# Sticking in the Lax cascade when the acceptor's Coulomb tail is screened

In photothermal ionisation a photon lifts a bound hole from the acceptor ground state to an excited state, and phonons then decide its fate. Either they carry it into the valence band, where it conducts, or they return it to the ground state. Let $U>0$ be the binding energy of the excited state, measured from the band edge, and let $P(U)$ be the probability that the hole reaches the ground state before it reaches the band. The ionisation yield per excited hole is then $Y=1-P(U)$.

For a bare Coulomb centre the cascade model gives

$$P_0(u)=1-(1+u)e^{-u},\qquad u=\frac{U}{kT}.$$

The assumption examined here is that the attraction keeps its $1/r$ form out to any distance. Free holes in an illuminated crystal screen it. The steps below locate the assumption, derive the first correction and evaluate it for a model of Ga acceptors in Ge at 7 K.

## Premises and sign convention

Hole energy $E$ is counted upward into the valence band from the band edge, so a bound hole has $E=-U$. The model has these premises:

- The band is isotropic and parabolic with mass $m$, and the orbits are classical and fill each energy shell uniformly.
- Acoustic phonons scatter through a deformation potential. Their energies are small compared with $kT$ and with the hole's kinetic energy.
- A hole that reaches $E=0$ counts as emitted, so $P(0)=0$.
- The ground state is so deep that its depth may be taken to infinity in units of $kT$, so $P(\infty)=1$.

## Step 1: a formula for any attractive potential

Small energy steps turn the cascade into diffusion along the energy axis. With occupation $f(E)$ and density of states $\rho(E)$,

$$\rho\,\frac{\partial f}{\partial t}=\frac{\partial}{\partial E}\left[B\left(f+kT\frac{\partial f}{\partial E}\right)\right].$$

The friction coefficient $B(E)$ defined this way includes the density of states. The bracket vanishes for $f\propto e^{-E/kT}$, as thermal equilibrium requires.

Write $f=e^{-E/kT}\varphi$. The equation becomes

$$\rho\,e^{-E/kT}\frac{\partial\varphi}{\partial t}=\frac{\partial}{\partial E}\left[kT\,B\,e^{-E/kT}\frac{\partial\varphi}{\partial E}\right].$$

This form is self-adjoint with weight $\rho\,e^{-E/kT}$. The probability of reaching one boundary before the other solves the stationary adjoint equation, which is therefore

$$\frac{d}{dE}\left[B\,e^{-E/kT}\frac{dP}{dE}\right]=0.$$

With $E=-U$ and the two boundary values,

$$P(U)=\frac{\displaystyle\int_0^{U}\frac{e^{-U'/kT}}{B(U')}\,dU'}{\displaystyle\int_0^{\infty}\frac{e^{-U'/kT}}{B(U')}\,dU'}.$$

No shape of the potential has been used so far. A constant factor in $B$ cancels.

## Step 2: where the Coulomb assumption enters

At a point where the hole's kinetic energy is $\varepsilon$, its wave number $k_h$ obeys $\varepsilon=\hbar^2k_h^2/2m$. For deformation-potential scattering with thermally populated phonons, the final directions are isotropic and the rate is proportional to $\sqrt\varepsilon$. The mean square phonon wave number is

$$\langle q^2\rangle=\frac12\int_{-1}^{1}2k_h^2(1-\mu)\,d\mu=2k_h^2,$$

where $\mu$ is the cosine of the scattering angle. With sound velocity $s$, the mean square energy step is $\hbar^2s^2\langle q^2\rangle=4ms^2\varepsilon$.

Three factors now combine: the local density of states gives $\sqrt\varepsilon$, the scattering rate gives another $\sqrt\varepsilon$, and the squared step gives $\varepsilon$. Summing over the region that the orbit can reach,

$$B(U)\propto\int_0^{r_U}r^2\,\varepsilon(r)^2\,dr,\qquad \varepsilon(r)=-V(r)-U,$$

with the outer turning radius $r_U$ fixed by $\varepsilon(r_U)=0$.

Here the potential enters. For a singly charged acceptor in a medium of relative permittivity $\epsilon_r$, the bare potential energy is

$$V=-\frac{A}{r},\qquad A=\frac{e^2}{4\pi\epsilon_0\epsilon_r}.$$

Hence $r_U=A/U$ and

$$B(U)\propto\int_0^{A/U}(A-Ur)^2\,dr=\frac{A^3}{3U}.$$

Thus $B\propto1/U$. Insertion into the formula of Step 1 gives

$$P_0(u)=\int_0^u x\,e^{-x}\,dx=1-(1+u)e^{-u},$$

which starts as $u^2/2$ at small $u$. The quadratic start comes from the growth of $B$ toward the band edge, and that growth comes from orbits whose radius increases without limit as $U\to0$.

## Step 3: replace the long-range tail

Let the potential be

$$V(r)=-\frac{A}{r}e^{-r/\lambda}.$$

Measure depth and temperature against the energy $\Delta=A/\lambda$:

$$w=\frac{U}{\Delta},\qquad \delta=\frac{\Delta}{kT}=\frac{A}{\lambda kT}.$$

With $t=r_U/\lambda$, the turning-point condition is $w=e^{-t}/t$. The integral for $B$ becomes $A^2\lambda J$, where

$$J(t)=\int_0^t\left(e^{-y}-wy\right)^2dy
=\frac{1-e^{-2t}}2-\frac{2e^{-t}}t\left[1-(1+t)e^{-t}\right]+\frac{t\,e^{-2t}}3.$$

The bare Coulomb result corresponds to $1/(3J)=w$. The change is therefore contained in

$$h(w)=\frac{1}{3J}-w.$$

Two limits are needed.

**Deep orbits, $t\to0$.** Expansion gives $J=t/3-t^3/12+\dots$, so $1/(3J)=1/t+O(t)$. Since $w=1/t-1+O(t)$, it follows that $h\to1$.

**Orbits at the band edge, $t\to\infty$.** Here $w\to0$ and $J\to1/2$, so $h\to2/3$.

The sticking probability in the screened potential is

$$P(u)=\frac{N(u)}{N(\infty)},\qquad
N(u)=\int_0^u\left[x+\delta\,h(x/\delta)\right]e^{-x}\,dx.$$

## Step 4: extract the first correction

The function $h$ is continuous and has finite limits at both ends, so it is bounded. For any fixed $x>0$, $h(x/\delta)\to1$ as $\delta\to0$. Dominated convergence then permits replacing $h$ by 1 in the term of first order:

$$N(u)=P_0(u)+\delta\left(1-e^{-u}\right)+o(\delta),\qquad N(\infty)=1+\delta+o(\delta).$$

Division gives the result:

$$\boxed{P(u)=P_0(u)+\delta\,u\,e^{-u}+o(\delta)}$$

At a given depth below the band edge, screening raises the sticking probability and lowers the ionisation yield. The relative loss of yield is, to first order,

$$\frac{Y_0-Y}{Y_0}=\delta\,\frac{u}{1+u},\qquad Y_0=(1+u)e^{-u}.$$

This fraction stays below $\delta$ at every depth.

The start of the curve changes its power. For fixed $\delta$ and $u\to0$, the band-edge limit of $h$ gives

$$P(u)\to\frac{2\delta}{3N(\infty)}\,u.$$

A linear law replaces the quadratic one, because $B$ now remains finite at the band edge.

## Step 5: put in the Ge numbers

Take mobile holes of density $p$ at the lattice temperature, with the remaining fixed charge spread uniformly. Linear Debye screening, assumed to hold at all $r$, gives

$$\lambda=\sqrt{\frac{\epsilon_0\epsilon_r kT}{e^2p}},\qquad
\delta=\frac{e^3\sqrt p}{4\pi(\epsilon_0\epsilon_r kT)^{3/2}}.$$

The inputs are:

- temperature: 7 K;
- relative permittivity of Ge: 16.2, a compiled value for 300 K (Ioffe Institute), assumed to hold at the working temperature;
- free-hole density under illumination: an assumed 10¹¹ cm⁻³.

They lead to these scales:

| Quantity | Value |
|---|---:|
| $kT$ | 0.603 meV |
| $\lambda$ | 2.32 µm |
| $\Delta=A/\lambda$ | 0.0382 meV |
| $\delta=\Delta/kT$ | 0.0634 |

The next table uses three assumed binding energies for the excited state. The last column evaluates the ratio $N(u)/N(\infty)$ with the complete function $h$.

| $U$ (meV) | $u$ | $Y_0$ | First-order loss $\delta u e^{-u}$ | Loss with complete $h$ |
|---:|---:|---:|---:|---:|
| 0.5 | 0.829 | 0.798 | 0.0229 | 0.0201 |
| 1.5 | 2.49 | 0.290 | 0.0131 | 0.0117 |
| 3 | 4.97 | 0.0413 | 0.00218 | 0.00196 |

For the middle row the first-order loss is 4.52 % of the unscreened yield. In all three rows the complete calculation gives a somewhat smaller loss than the first-order formula. These are results of the model with its assumed hole density and binding energies.

The first-order loss $\delta u e^{-u}$ is compared with the loss from the complete $h$ as the actual depth $U$ varies, at 7 K, a free-hole density of 10¹¹ cm⁻³ and a relative permittivity of 16.2. Both losses vanish at the band edge, peak near $U=kT$ and fall off for deeper states. The complete result stays somewhat below the first-order one across the plotted range.

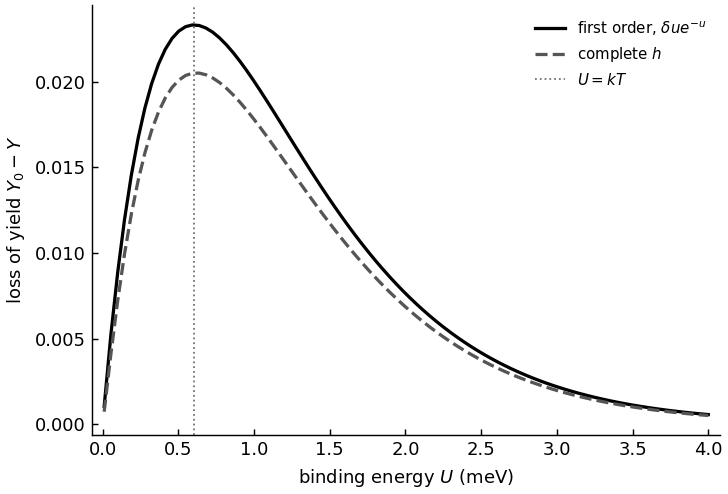

The formula for $\delta$ also shows how this parameter depends on operating conditions. At fixed temperature $\delta$ scales as $\sqrt p$, so a hundredfold reduction of the free-hole density reduces $\delta$ tenfold. At fixed hole density $\delta$ scales as $T^{-3/2}$, so cooling increases $\delta$. The loss $\delta u e^{-u}$ at fixed $U$ depends on temperature through $u=U/kT$ as well.

## Step 6: check which binding energy you are using

The correction above compares two potentials at the same actual distance $U$ from the band edge. A binding energy calculated for an isolated acceptor is a different input. Call it $U_C$, and let $u_C=U_C/kT$.

Inside an orbit much smaller than $\lambda$,

$$V(r)=-\frac Ar+\frac A\lambda+O(\lambda^{-2}).$$

The constant term raises every such level by $\Delta$ while the band edge stays at zero. The actual binding energy is therefore $U=U_C-\Delta$ to first order. Since $dP_0/du=u\,e^{-u}$,

$$P=P_0(u_C-\delta)+\delta\,u_C e^{-u_C}+o(\delta)
=P_0(u_C)+o(\delta).$$

The level shift and the change in friction cancel at first order. This gives a rule for analysing a photothermal line:

1. If $U$ is the actual depth in the illuminated crystal, use $P_0(u)+\delta u e^{-u}$.
2. If $U_C$ is the depth for an isolated acceptor, use $P_0(u_C)$ without a first-order correction.
3. Do not reduce $U_C$ by $\Delta$ and then apply $P_0$ alone. That accounts for the level shift but omits the change in friction, and it overestimates the yield by $\delta u_C e^{-u_C}$ to first order.

The optical line gives no warning of this error at first order. The constant $A/\lambda$ raises the ground and excited states equally, so their separation is unchanged while the distance of each from the band edge shrinks.